\section*{The cycle and the assumption under test}

I model the etching of Al$_2$O$_3$ by alternating HF and trimethylaluminium (TMA) as a set of identical, independent columns of sites. The top site of a column is either unmodified or modified. HF modifies an unmodified top site by first-order kinetics and does nothing to a modified one. TMA removes a modified top site by first-order kinetics, uncovering an unmodified site, and does nothing to an unmodified one. Each removal lowers the column by one layer thickness $d$. I write $\theta$ for the fraction of modified top sites and $E=\mathrm{EPC}/\mathrm{EPC}_{\mathrm{sat}}$ for the mean etch per cycle in units of $\mathrm{EPC}_{\mathrm{sat}}=d$.

Let $x$ be the time integral of the modification rate per site from the end of one TMA pulse to the start of the next, purges included. The TMA pulse lasts a time $t_B$ and gives a constant removal rate $k_B$ per modified site, so its exposure is $y=k_Bt_B$; outside the pulse I set the removal rate to zero. The converted fraction $a$, the cleared fraction $b$ and three abbreviations are
\begin{equation}
a=1-e^{-x},\quad b=1-e^{-y},\quad v=1-a,\quad u=1-b,\quad D=1-uv=a+b-ab .
\end{equation}
Both exposures are positive, so $0<D\le 1$.

If the modified fraction is $\theta_n$ at the start of the $n$th TMA pulse, it is $u\theta_n$ at the end. HF then converts a fraction $a$ of the remaining $1-u\theta_n$, which gives
\begin{equation}
\theta_{n+1}=a+uv\,\theta_n .
\label{eq:map}
\end{equation}
The distance from the fixed point $\theta_*=a/D$ shrinks by the factor $uv$ in each cycle. In the periodic state each pulse removes $b\theta_*$ layers, so
\begin{equation}
E_0(a,b)=\frac{ab}{a+b-ab},\qquad \frac{1}{E_0}=\frac1a+\frac1b-1 .
\label{eq:E0}
\end{equation}

The assumption I want to test is that no HF acts during the TMA pulse. I used it twice. It makes the modified fraction at the end of the pulse equal to $u\theta_n$, because nothing replenishes the modified sites. It also makes the yield of the pulse equal to $b\theta_n$, because no unmodified site, freshly uncovered or not, can be modified and removed before the pulse ends. An incomplete purge of HF invalidates both steps, so I have to correct the periodic state and the yield together.

\section*{Letting HF act during the removal step}

I measure time within the TMA pulse by $s=t/t_B$, with $0\le s\le 1$. Residual HF modifies unmodified sites at a rate $r(t)\ge0$, the same in every cycle, and I define
\begin{equation}
w(s)=t_B\,r(st_B),\qquad \epsilon=\int_0^1 w(s)\,ds .
\end{equation}
Thus $\epsilon$ is the HF exposure that overlaps the TMA pulse, in the same units as $x$. I keep the other premises and take the two reactants not to consume each other in the gas. The periodic state then obeys
\begin{equation}
\frac{d\theta}{ds}=-y\theta+w(s)(1-\theta),\qquad \theta(0)=a+v\,\theta(1),\qquad E=y\int_0^1\theta\,ds .
\label{eq:ode}
\end{equation}
The slope is non-negative at $\theta=0$ and negative at $\theta=1$, and the step between pulses maps the interval $[0,1]$ into itself, so $\theta$ stays in that interval. Two histories with different initial coverages approach each other by the factor $uv\,e^{-\epsilon}$ per cycle. The periodic state is therefore unique and is reached from any starting surface.

For $w=0$ the solution is $\bar\theta(s)=\theta_*e^{-ys}$. I write $\theta=\bar\theta+\delta$ and treat $\sigma=w(1-\theta)$ as a source, which leaves
\begin{equation}
\frac{d\delta}{ds}=-y\delta+\sigma(s),\qquad \delta(0)=v\,\delta(1).
\end{equation}
Integrating across the pulse gives $\delta(1)=u\,\delta(0)+u\int_0^1e^{ys'}\sigma(s')\,ds'$. The periodicity condition then fixes $\delta(0)=(uv/D)\int_0^1e^{ys'}\sigma(s')\,ds'$. Using $1+uv/D=1/D$, I collect the solution as
\begin{equation}
\delta(s)=\int_0^1G(s,s')\,\sigma(s')\,ds',\qquad
G(s,s')=\frac{e^{-y(s-s')}}{D}\times
\begin{cases}1, & s>s',\\ uv, & s<s'.\end{cases}
\label{eq:green}
\end{equation}
The branch $s<s'$ carries the effect of modifications made in earlier cycles.

The extra removal caused by one extra modification at time $s'$, summed over the rest of that pulse and all later pulses, is
\begin{equation}
V(s')=y\int_0^1G(s,s')\,ds
=\frac{uv\,(e^{ys'}-1)+1-e^{-y(1-s')}}{D}
=1-\theta_*e^{-y(1-s')} .
\end{equation}
This lies between zero and one: a site modified early gains nothing if it survives the pulse and would have been modified by the next HF dose anyway. With no expansion made so far, the change in the etch per cycle is
\begin{equation}
E-E_0=\int_0^1V(s)\,w(s)\,[1-\theta(s)]\,ds .
\label{eq:identity}
\end{equation}
Each factor is non-negative, so at fixed $a$ and $b$ residual HF cannot lower the etch per cycle.

\section*{The first correction and its remainder}

Replacing $\theta$ by $\bar\theta$ in Eq.~\eqref{eq:identity} gives the term linear in $w$:
\begin{equation}
\Delta_1=\int_0^1w(s)K(s)\,ds,\qquad
K(s)=\bigl(1-\theta_*e^{-ys}\bigr)\bigl(1-\theta_*e^{-y(1-s)}\bigr).
\label{eq:first}
\end{equation}
The first factor of $K$ is the chance that HF arriving at time $s$ finds an unmodified site. The second is the net number of layers gained by modifying that site.

To control what I have dropped, I write $E=E_0+\Delta_1-\rho$. Equations \eqref{eq:green} and \eqref{eq:identity} give
\begin{equation}
\rho=\int_0^1\!\!\int_0^1V(s)\,w(s)\,G(s,s')\,w(s')\,[1-\theta(s')]\,ds'\,ds\;\ge\;0 .
\end{equation}
Since $\delta\ge0$, both $1-\theta$ and $V$ are at most $1-u\theta_*=b/D$. After taking out these two factors, I am left with the integral of $w(s)G(s,s')w(s')$, in which I may replace $G$ by its symmetric part. With $z=e^{-y|s-s'|}$, which lies between $u$ and $1$,
\begin{equation}
\frac{G(s,s')+G(s',s)}{2}=\frac{1}{2D}\left(z+\frac{uv}{z}\right).
\end{equation}
The bracket is convex in $z$, so its maximum lies at an end of the interval. The end values are $1+uv$ and $u+v$, and the first exceeds the second by $ab$. Because $1+uv=2-D$, I obtain
\begin{equation}
0\le\rho\le\rho_{\max}=\frac{b^2(2-D)}{2D^3}\,\epsilon^2 .
\label{eq:bound}
\end{equation}
For any time profile of the residual HF, the etch per cycle therefore lies between $E_0+\Delta_1-\rho_{\max}$ and $E_0+\Delta_1$.

\section*{What a redefinition of $a$ can absorb}

Multiplying out the kernel separates it into a constant and a part that vanishes at both ends of the pulse:
\begin{equation}
K(s)=K(0)+\theta_*H(s),\qquad K(0)=\frac{vb^2}{D^2},\qquad
H(s)=\bigl(1-e^{-ys}\bigr)\bigl(1-e^{-y(1-s)}\bigr).
\label{eq:split}
\end{equation}
Differentiating Eq.~\eqref{eq:E0} with $da/dx=v$ gives $\partial E_0/\partial x=vb^2/D^2=K(0)$. The constant part thus contributes $\epsilon K(0)$, which is what the same HF would have contributed at first order had it arrived between the TMA pulses. I call it the dose term, and I absorb it by replacing $a$ with
\begin{equation}
a'=1-e^{-(x+\epsilon)}=1-(1-a)\,e^{-\epsilon}.
\end{equation}

The second part counts columns that lose two layers in one pulse. Such a column starts modified, with probability $\theta_*$, and is cleared before time $s$, with probability $1-e^{-ys}$. It is modified again during $ds$, with probability $w\,ds$, and cleared again before the pulse ends, with probability $1-e^{-y(1-s)}$. The product is $\theta_*H(s)\,w\,ds$. A column that starts unmodified needs two modifications within the pulse to lose two layers, so it enters at second order.

Dividing the double-removal term by $E_0=b\theta_*$ cancels $\theta_*$, and its relative size is
\begin{equation}
\eta=\frac1b\int_0^1w(s)H(s)\,ds ,
\label{eq:eta}
\end{equation}
which is independent of $a$. Since $\Delta_1=\epsilon K(0)+\eta E_0$, the corrected result, at fixed $a$, $b$ and shape of $w$, is
\begin{equation}
E=E_0(a',b)\,(1+\eta)+O(\epsilon^2),
\label{eq:result}
\end{equation}
or, in reciprocal form,
\begin{equation}
\frac{\mathrm{EPC}_{\mathrm{sat}}}{\mathrm{EPC}}=\left(\frac1{a'}+\frac1b-1\right)(1-\eta)+O(\epsilon^2).
\end{equation}

Writing $H(s)=1+u-2\sqrt u\,\cosh[y(s-\tfrac12)]$ shows that its maximum is $(1-\sqrt u)^2$, at the middle of the pulse. Hence
\begin{equation}
0\le\eta\le\epsilon\,\frac{1-\sqrt u}{1+\sqrt u}=\epsilon\tanh\frac y4 .
\label{eq:etabound}
\end{equation}
Underdosing the TMA therefore suppresses double removal, with $\eta$ at most $\epsilon y/4$. In the opposite limit, $a\to1$ and $y\to\infty$ at fixed $w(s)$, reached by raising $k_B$ at fixed $t_B$, the kernel tends to one inside the pulse, and the first-order etch per cycle tends to $(1+\epsilon)\,d$, above the saturated value.

\section*{Size for underdosed HF and TMA on Al$_2$O$_3$}

For the two underdosed steps I assume $a=0.6$ and $b=0.5$, with an assumed TMA pulse length $t_B=2$ s. For the residual HF I assume $r(t)=r_0e^{-t/\tau}$, with $r_0=0.1$ s$^{-1}$ and $\tau=1$ s. To set a length scale I take the oxide as corundum, with the compiled lattice constant $c=12.991$~\AA{} (listed by Lallet, 2009), and assume a layer thickness $d=c/6=2.17$~\AA. The numbers that follow belong to this model, since they rest on these assumed parameters.

With $w_0=r_0t_B$, $\lambda=t_B/\tau$ and $g(q)=(1-e^{-q})/q$, where $g(0)=1$, the integrals over $w=w_0e^{-\lambda s}$ are
\begin{equation}
\epsilon=w_0\,g(\lambda),\qquad
\eta=\frac{w_0}{b}\bigl[(1+u)\,g(\lambda)-g(\lambda+y)-u\,g(\lambda-y)\bigr].
\end{equation}
The overlapping exposure is $\epsilon=0.0865$, against $x=0.916$ between the pulses and a TMA exposure $y=0.693$. Without overlap, $\theta_*=0.750$ and $E_0=0.375$, an etch of $0.812$~\AA{} per cycle.

The first correction is $\Delta_1=0.0170$, or $4.53$\% of $E_0$, and it raises the etch to $0.849$~\AA{} per cycle. The dose term supplies $3.60$\% of $E_0$ and corresponds to $a'=0.633$. Double removal supplies $\eta=0.93$\%, below the limit of $1.48$\% set by Eq.~\eqref{eq:etabound}. Equation~\eqref{eq:bound} restricts the remainder to at most $0.58$\% of $E_0$.

To check these figures I solve Eq.~\eqref{eq:ode} without expanding in $w$. With $\Phi(s)=ys+\int_0^sw\,ds'$ and $J(s)=\int_0^sw\,e^{\Phi}\,ds'$, the periodic solution is
\begin{equation}
\theta(s)=e^{-\Phi(s)}\bigl[\theta(0)+J(s)\bigr],\qquad
\theta(0)=\frac{a+v\,e^{-\Phi(1)}J(1)}{1-v\,e^{-\Phi(1)}} .
\end{equation}
Numerical integration gives $E=0.3911$, compared with $E_0+\Delta_1=0.3920$. The remainder is $0.23$\% of $E_0$, with the sign and within the bound derived above. Equation~\eqref{eq:result} gives $0.3913$, which is closer still to the full solution for these parameters.

I next keep the same residual HF and change the assumed values of $a$ and $b$. The last four columns are percentages of $E_0$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$a$ & $b$ & $E_0$ & dose term & $\eta$ & $\Delta_1$ & $\rho_{\max}$\\
\hline
0.6 & 0.5 & 0.375 & 3.60 & 0.93 & 4.53 & 0.58\\
0.2 & 0.5 & 0.167 & 28.82 & 0.93 & 29.75 & 3.63\\
0.6 & 0.2 & 0.176 & 1.70 & 0.30 & 2.00 & 0.36\\
0.99 & 0.99 & 0.980 & 0.09 & 4.80 & 4.88 & 0.37\\
\hline
\end{tabular}
\end{center}

Lowering the HF dose (second row) enlarges the relative correction through the dose term and leaves $\eta$ unchanged. Lowering the TMA dose (third row) reduces both parts. In all three underdosed rows the dose term is the larger part, so most of the correction is absorbed by using $a'$ in Eq.~\eqref{eq:E0}. Near saturation (fourth row) the order is reversed and double removal is the larger part.

The falling dose term and the rising double-removal term cross at $a=b=0.78$ when I raise both doses together and keep the same residual HF, with $\epsilon=0.0865$. The figure shows the two parts and their sum $\Delta_1$ as percentages of $E_0$ along $a=b$, together with the limit $\epsilon\tanh(y/4)$ on $\eta$. Beyond the crossing, replacing $a$ with $a'$ absorbs less than half of the first correction.

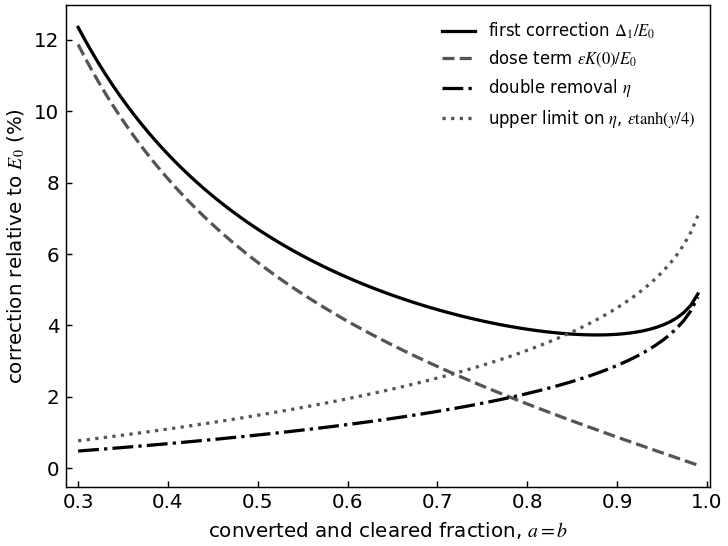

\section*{Consequences}

I define the synergy as $(\mathrm{EPC}-\mathrm{EPC}_A-\mathrm{EPC}_B)/\mathrm{EPC}$, where $\mathrm{EPC}_A$ and $\mathrm{EPC}_B$ are the steady etches per cycle with HF alone and with TMA alone. In this model HF alone removes nothing. TMA alone exhausts the modified sites and then stops, since a run without HF pulses has no residual HF. The synergy thus equals one for every $\epsilon$, and the two single-reactant runs cannot reveal the overlap.

The length of the purge does reveal it. Suppose I delay the TMA pulse by $\Delta t$ along the same exponential tail, while holding the total HF exposure per cycle, $x+\epsilon$, fixed. Then $a'$ is unchanged, and $\eta$ is multiplied by $e^{-\Delta t/\tau}$. The etch per cycle relaxes towards $E_0(a',b)\,d=0.839$~\AA{} for the first row of the table, because the HF taken out of the TMA pulse still modifies the surface during the purge. Reducing $\eta$ to a target $\eta_t=0.1$\% takes an extra purge of
\begin{equation}
\Delta t=\tau\ln\frac{\eta}{\eta_t}=2.2\ \mathrm{s}.
\end{equation}

These conclusions hold for identical independent columns, modification confined to the top site, first-order kinetics in both steps, a constant removal rate confined to the TMA pulse, and no reaction between the gases. Under those premises Eq.~\eqref{eq:E0}, with $a$ computed from the whole HF exposure of the cycle, is low at first order in the overlap by the fraction $\eta$, which is at most $\epsilon\tanh(y/4)$.